# Bias of a diameter scan for a bowl-shaped wafer profile

**The statement.** A film on a wafer of radius $R$ has, at distance $r$ from the centre, the thickness

$$t(r)=t_0\left[1+a\left(\frac rR\right)^2\right],\qquad 0\le r\le R. \tag{1}$$

Its mean and standard deviation over the wafer area are

$$\mu_A=t_0\left(1+\frac a2\right),\qquad \sigma_A=\frac{|a|\,t_0}{\sqrt{12}}. \tag{2}$$

Sites spaced uniformly along a full diameter give, in the limit of many sites,

$$\mu_D=t_0\left(1+\frac a3\right),\qquad \sigma_D=\frac{2|a|\,t_0}{\sqrt{45}}, \tag{3}$$

so that the scan mean has the bias

$$B=\mu_D-\mu_A=-\frac{a\,t_0}{6}. \tag{4}$$

The comments below supply the premises, the steps and the consequences.

**1. At "a film on a wafer": the premises.**

The wafer is a full disc, and the thickness depends on $r$ alone. The centre thickness $t_0$ is positive and $a>-1$, so that the thickness is positive everywhere. The profile is a bowl for $a>0$ and a dome for $a<0$.

The scan line passes through the centre. Each site reads the thickness at a point, and all sites count equally in the scan statistics. Readings are free of error until comment 11 introduces noise.

A standard deviation is the square root of the mean squared deviation from the mean, with the same weights in both averages. For $N$ sites the divisor is therefore $N$. A bias is the scan value minus the area value.

**2. At "bowl-shaped": how a centre-fast etch produces a bowl.**

Take a film of uniform initial thickness $H$. Let it be etched for a time $\tau$ at the time-independent local rate $v\,[1-b\,(r/R)^2]$, where $v>0$ is the centre rate and $0<b<1$ is the fraction by which the rate falls from centre to rim. Assume $v\tau<H$, so that the film is not cleared anywhere. The remaining thickness is

$$t(r)=H-v\tau+b\,v\tau\left(\frac rR\right)^2 .$$

This has the form (1) with

$$t_0=H-v\tau,\qquad a=\frac{b\,v\tau}{H-v\tau}>0. \tag{5}$$

The removed depth $H-t$ is a dome and the remaining film is a bowl. Their biases are equal in size and opposite in sign, because the two quantities add up to the same constant at every point. Throughout, $t$ denotes the remaining film.

**3. Before any integral: one variable carries the whole problem.**

Define

$$s=\frac rR,\qquad u=s^2,\qquad \Delta=a\,t_0 .$$

Then $t=t_0+\Delta u$, and $\Delta$ is the rim thickness minus the centre thickness. Let $\langle\cdot\rangle$ be any average with non-negative weights that sum or integrate to one. Linearity gives $\langle t\rangle=t_0+\Delta\langle u\rangle$. Subtracting this from $t$ gives $t-\langle t\rangle=\Delta(u-\langle u\rangle)$, and squaring and averaging gives the variance. Hence

$$\mu=t_0+\Delta\langle u\rangle,\qquad \sigma=|\Delta|\sqrt{\langle u^2\rangle-\langle u\rangle^2}. \tag{6}$$

The absolute value enters on taking the square root of $\Delta^2$. Equation (6) separates the film, described by $t_0$ and $\Delta$, from the sampling plan, described by the first two moments of $u$. What remains is to find those two moments for each plan.

**4. At "over the wafer area": where the 1/2 and the 12 come from.**

The ring between $r$ and $r+dr$ has area $2\pi r\,dr$. Its share of the wafer is

$$\frac{2\pi r\,dr}{\pi R^2}=2s\,ds=du .$$

Equal intervals of $u$ thus hold equal areas: under area weighting, $u$ is uniformly distributed between 0 and 1. Its moments are

$$\langle u^n\rangle_A=\int_0^1u^n\,du=\frac1{n+1}.$$

The cases $n=1$ and $n=2$ give

$$\langle u\rangle_A=\frac12,\qquad \langle u^2\rangle_A-\langle u\rangle_A^2=\frac13-\frac14=\frac1{12}.$$

Insertion in (6) proves (2). Since $t$ is linear in $u$, the thickness itself is uniformly distributed over the area, between $t_0$ and $t_0+\Delta$. The factor $1/\sqrt{12}$ is the standard deviation of a uniform distribution of unit width.

**5. At "along a full diameter": where the 1/3 and the 45 come from.**

Let $\xi$ be the signed position on the diameter in units of $R$, so that $-1\le\xi\le1$, $s=|\xi|$ and $u=\xi^2$. An average over uniformly spaced sites is a Riemann sum. For a continuous function it tends, as the spacing shrinks, to the integral with weight $d\xi/2$. The two halves of the diameter contribute equally, so in terms of $s$ the weight is $ds$ between 0 and 1. Therefore

$$\langle u^n\rangle_D=\frac12\int_{-1}^{1}\xi^{2n}\,d\xi=\frac1{2n+1},$$

and in particular

$$\langle u\rangle_D=\frac13,\qquad \langle u^2\rangle_D-\langle u\rangle_D^2=\frac15-\frac19=\frac4{45}.$$

Insertion in (6) proves (3). Subtraction of the two means gives

$$B=\Delta\left(\frac13-\frac12\right)=-\frac{\Delta}{6},$$

which is (4). At fixed $\Delta$, the centre thickness has dropped out of the bias.

**6. At the minus sign: which part of the wafer is overcounted.**

The scan weights the interval $ds$ by 1, whereas the area weights it by $2s$. The scan therefore overweights $s<1/2$ and underweights $s>1/2$. The disc of radius $R/2$ holds half of the scan length and a quarter of the area. In a bowl this disc is the thin part of the film, so the scan mean is too low.

The film takes the value $\mu_A$ at $u=1/2$, that is at $r=R/\sqrt2$, and the value $\mu_D$ at $r=R/\sqrt3$. As $u$ is uniform over the area, two thirds of a bowl-shaped film is thicker than the scan mean.

The sign follows from weaker premises than (1). For any continuously differentiable radial profile, written as a function of $s$, the difference of the two weights gives

$$B=\int_0^1 t(s)\,(1-2s)\,ds .$$

The factor $1-2s$ is the derivative of $s(1-s)$, which vanishes at both ends. Integration by parts therefore leaves no boundary term:

$$B=-\int_0^1 s(1-s)\,\frac{dt}{ds}\,ds. \tag{7}$$

Because $s(1-s)$ is positive inside the interval, every non-constant profile that never decreases outward has $B<0$. For the parabola, $dt/ds=2\Delta s$, and (7) returns $-2\Delta\,(1/3-1/4)=-\Delta/6$.

**7. At the two standard deviations: each has its own centre.**

For $a\ne0$, equations (2) to (4) give two ratios that are independent of the film:

$$\frac{\sigma_D}{\sigma_A}=\sqrt{\frac{16}{15}},\qquad \frac{|B|}{\sigma_A}=\frac1{\sqrt3}.$$

The scan overstates the standard deviation by 3.3 %, while its mean is displaced by 0.58 of the area standard deviation. The displacement does not enter $\sigma_D$, since $\sigma_D$ is measured from the scan's own mean. To measure the scan from the area mean, write $t-\mu_A=(t-\mu_D)+B$. On squaring and averaging along the diameter the cross term vanishes, and

$$\left\langle(t-\mu_A)^2\right\rangle_D=\sigma_D^2+B^2=\left(\frac4{45}+\frac1{36}\right)\Delta^2=\frac7{60}\,\Delta^2 .$$

**8. At "in the limit of many sites": the sums for finite $N$.**

Place $N\ge2$ sites symmetrically about the centre, with the outermost pair at radius $\rho R$, where $0<\rho\le1$. Their positions are

$$\xi_j=hj,\qquad h=\frac{2\rho}{N-1},\qquad j=-\frac{N-1}2,\ \dots,\ \frac{N-1}2 ,$$

where $j$ advances in unit steps and is half-integer for even $N$. We need the averages $M_2$ of $j^2$ and $M_4$ of $j^4$. The binomial theorem gives

$$\left(j+\tfrac12\right)^3-\left(j-\tfrac12\right)^3=3j^2+\tfrac14,$$

$$\left(j+\tfrac12\right)^5-\left(j-\tfrac12\right)^5=5j^4+\tfrac52j^2+\tfrac1{16}.$$

Summed over $j$, the left sides telescope to $2(N/2)^3$ and $2(N/2)^5$. Division by $N$ yields

$$\frac{N^2}4=3M_2+\frac14,\qquad \frac{N^4}{16}=5M_4+\frac52M_2+\frac1{16}.$$

The first equation fixes $M_2$, and the second then fixes $M_4$:

$$M_2=\frac{N^2-1}{12},\qquad M_4=\frac{(N^2-1)(3N^2-7)}{240}. \tag{8}$$

Taking out the common factor $N^2-1$,

$$M_4-M_2^2=(N^2-1)\,\frac{3(3N^2-7)-5(N^2-1)}{720}=\frac{(N^2-1)(N^2-4)}{180}.$$

Write $m$ for the mean and $w$ for the variance of the site values $u_j=h^2j^2$. Then $m=h^2M_2$ and $w=h^4(M_4-M_2^2)$, or

$$m=\frac{\rho^2}{3}\,\frac{N+1}{N-1},\qquad w=\frac{4\rho^4}{45}\,\frac{(N+1)(N^2-4)}{(N-1)^3}. \tag{9}$$

By (6), the mean, standard deviation and bias of the finite scan are

$$\mu_N=t_0+\Delta m,\qquad \sigma_N=|\Delta|\sqrt w,\qquad B_N=\Delta\left(m-\frac12\right). \tag{10}$$

For $\rho=1$ and $N\to\infty$, equation (9) gives $m\to1/3$ and $w\to4/45$, which recovers (3) and (4).

**9. At "uniformly spaced": the end sites matter.**

If the end sites lie on the rim, $\rho=1$ and (10) becomes

$$B_N=-\frac{\Delta}{6}\,\frac{N-5}{N-1}. \tag{11}$$

For a bowl the bias is positive below five sites, zero at five, and negative above five. Beyond five, adding sites increases its magnitude towards $\Delta/6$. The five-site scan has $u=1,\ 1/4,\ 0,\ 1/4,\ 1$, whose mean is indeed $1/2$. Its variance is $w=7/40$, however, so it overstates the standard deviation by the factor $\sqrt{21/10}$.

If the sites lie at the midpoints of $N$ equal segments of the diameter, $\rho=(N-1)/N$ and

$$B_N=-\Delta\left(\frac16+\frac1{3N^2}\right).$$

The same limit is now approached from the other side.

Only the curve for end sites on the rim crosses zero, at five sites, when $B_N/\Delta$ is plotted against $N$ for the two placements, with lines drawn through the whole-number values. The midpoint curve stays below the dense-scan limit $-1/6$ and approaches it much faster, since its distance from the limit is $1/(3N^2)$, against $2/[3(N-1)]$ for the rim placement.

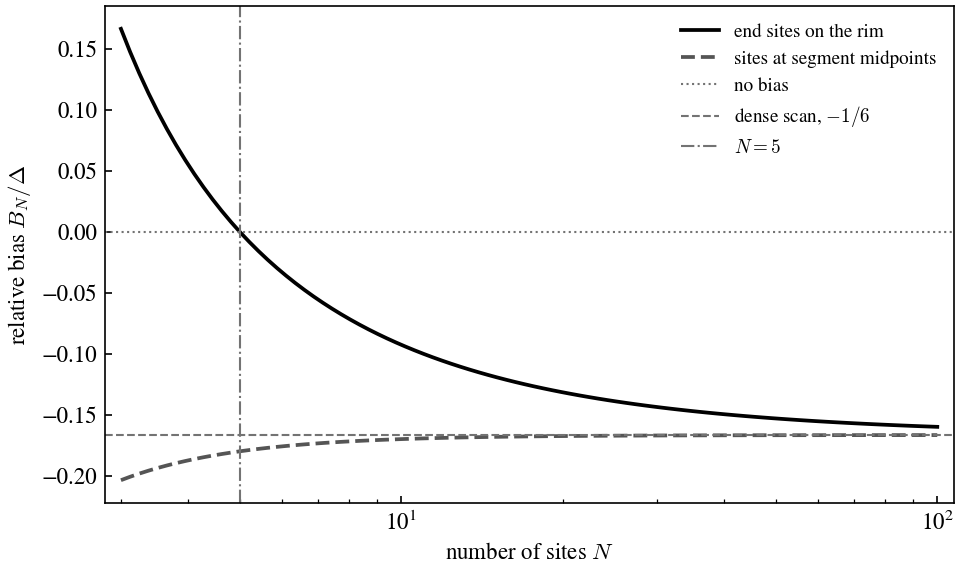

In general, zero bias for $\Delta\ne0$ requires $m=1/2$, that is

$$\rho^2=\frac{3(N-1)}{2(N+1)}.$$

This is compatible with $\rho\le1$ for $N\le5$. With six or more equally weighted, uniformly spaced sites placed symmetrically on the wafer, $m<1/2$ for every admissible span, and the bias has the sign of $-a$.

**10. At "the wafer area" again: an excluded edge changes the reference.**

A dense scan that stops at $\rho R$ has $m=\rho^2/3$. Against the whole wafer its bias is $\Delta(\rho^2/3-1/2)$, which for $\rho<1$ exceeds $|\Delta|/6$ in magnitude.

If the reference is instead the disc of radius $\rho R$, then $u$ is uniform between 0 and $\rho^2$ and has the mean $\rho^2/2$. The bias against that disc is $-\Delta\rho^2/6$. This is (4) with $\Delta$ replaced by $\Delta\rho^2$, the thickness rise across the smaller disc. In the remaining comments the reference is the whole wafer.

**11. At "bias": what averaging removes and what it leaves.**

Let the readings be

$$y_j=t_0+\Delta u_j+\varepsilon_j ,$$

with independent errors $\varepsilon_j$ of mean zero and common variance $\eta^2$. Their mean $\bar y$ has expectation $\mu_N$ and variance $\eta^2/N$. Split its error as $\bar y-\mu_A=(\bar y-\mu_N)+B_N$. The first part has expectation zero, so the mean squared error is

$$\mathrm E\left[(\bar y-\mu_A)^2\right]=\frac{\eta^2}{N}+B_N^2. \tag{12}$$

Averaging $K$ independent repeats of the same scan divides the first term by $K$ and leaves the second unchanged. The scatter between the repeats is independent of $B_N$, which is common to all of them, and so it cannot reveal the bias.

**12. After the result: recovering the area mean.**

One remedy changes the weights. Replacing $d\xi/2$ by $|\xi|\,d\xi$ turns the diameter average into $\int_0^1 2s\,t\,ds$, which is the area mean of any radial profile.

A second remedy moves the sites. At the radii $r_k=R\sqrt{(k-1/2)/N}$, with $k=1,\dots,N$, the values of $u$ have the spacing $1/N$ and are centred on $1/2$. The mean of the parabola is then unbiased. By (8) the variance of $u$ is $M_2/N^2=(1-1/N^2)/12$, which tends to the area value.

A third remedy keeps the uniform scan and uses the form (1). For $N\ge3$, so that $w>0$, the least-squares slope of the readings against $u$ is

$$\hat\Delta=\frac1{Nw}\sum_j(u_j-m)\,y_j .$$

The definitions of $m$ and $w$ imply $\sum_j(u_j-m)=0$ and $\sum_j(u_j-m)u_j=\sum_j(u_j-m)^2=Nw$. It follows that $\hat\Delta$ has expectation $\Delta$ and variance $\eta^2/(Nw)$. Its covariance with $\bar y$ is proportional to $\sum_j(u_j-m)$ and vanishes. Subtracting the estimated bias from $\bar y$ therefore gives an unbiased estimate of $\mu_A$, whose variance is the sum of two parts:

$$\hat\mu_A=\bar y+\left(\frac12-m\right)\hat\Delta,\qquad \operatorname{Var}\hat\mu_A=\frac{\eta^2}{N}\left[1+\frac{(1/2-m)^2}{w}\right]. \tag{13}$$

For a dense scan of the full diameter the bracket tends to $1+(1/36)/(4/45)=21/16$.

Comparison of (13) with (12) shows that the correction trades the term $\Delta^2(1/2-m)^2$ for the term $\eta^2(1/2-m)^2/(Nw)$. For $m\ne1/2$ it thus lowers the mean squared error when

$$|\Delta|>\frac{\eta}{\sqrt{Nw}}. \tag{14}$$

**13. After the result: feedback turns the bias into an offset.**

Return to the etch of comment 2, with the same $H$, $v$ and $b$ in every run and with noise-free readings. Let the film remain uncleared in every run. By (5) and (10), the scan mean in run $n$ is

$$\bar y_n=H-v\tau_n(1-bm).$$

A run-to-run controller with target $T<H$ and gain $g$ sets the next etch time to $\tau_{n+1}=\tau_n+g(\bar y_n-T)$. Substitution gives

$$\bar y_{n+1}-T=\left[1-gv(1-bm)\right](\bar y_n-T).$$

For $0<gv(1-bm)<2$ the bracket has magnitude below one. The scan mean then converges to the target, and the etch time converges to

$$\tau_*=\frac{H-T}{v(1-bm)}. \tag{15}$$

The area mean at this time is $H-v\tau_*(1-b/2)$. Subtracting $T$ and using (15),

$$\mu_A-T=(H-T)\left[1-\frac{1-b/2}{1-bm}\right]=(H-T)\,\frac{b\,(1/2-m)}{1-bm}. \tag{16}$$

For $m<1/2$ the controller leaves the wafer under-etched on average while its own error signal goes to zero. The offset does not depend on the gain. Feeding back $\hat\mu_A$ in place of $\bar y$ replaces $m$ by $1/2$ in the recursion, in its convergence condition and in (15), and the offset (16) vanishes.

**14. In numbers: a centre-fast plasma etch of SiO₂.**

Consider a wafer of diameter 300 mm etched for 60 s. The model has an assumed uniform initial oxide thickness $H$ = 500 nm, an assumed centre rate $v$ = 5 nm/s, an assumed fractional rate drop $b$ = 0.06 and an assumed reading noise $\eta$ = 0.5 nm. All the values that follow belong to this model.

Equation (5) gives a centre thickness $t_0$ = 200 nm and $a$ = 0.090, so the remaining oxide rises by $\Delta$ = 18 nm from centre to rim.

Take a scan of 25 sites whose end sites lie 3 mm inside the rim. Then $\rho$ = 0.980, and (9) gives $m$ = 0.3468 and $w$ = 0.0958. Equations (2) to (4) and (10) give the noise-free statistics:

| Sampling | Mean (nm) | Standard deviation (nm) | Bias of the mean (nm) |
|---|---|---|---|
| Whole area | 209.00 | 5.20 | 0 |
| Dense scan, full diameter | 206.00 | 5.37 | -3.00 |
| Scan of 25 sites | 206.24 | 5.57 | -2.76 |

Both scans report too little remaining oxide, and hence too great a mean etch depth. The film has its area-mean thickness at a radius of 106 mm and its dense-scan mean thickness at 86.6 mm.

With noise, the mean of the finite scan has a standard error of 0.100 nm, and the magnitude of its bias is 28 times as large. The right side of (14) is 0.323 nm, which is below $\Delta$, so the correction (13) lowers the error. The root-mean-square error falls from 2.76 nm to 0.112 nm.

For a target $T$ = 210 nm and noise-free readings, as in comment 13, a converging controller fed with the uncorrected scan mean settles at an etch time of 59.23 s and leaves the area mean 2.72 nm above target. Fed with the corrected mean, it settles at 59.79 s and brings the area mean to the target.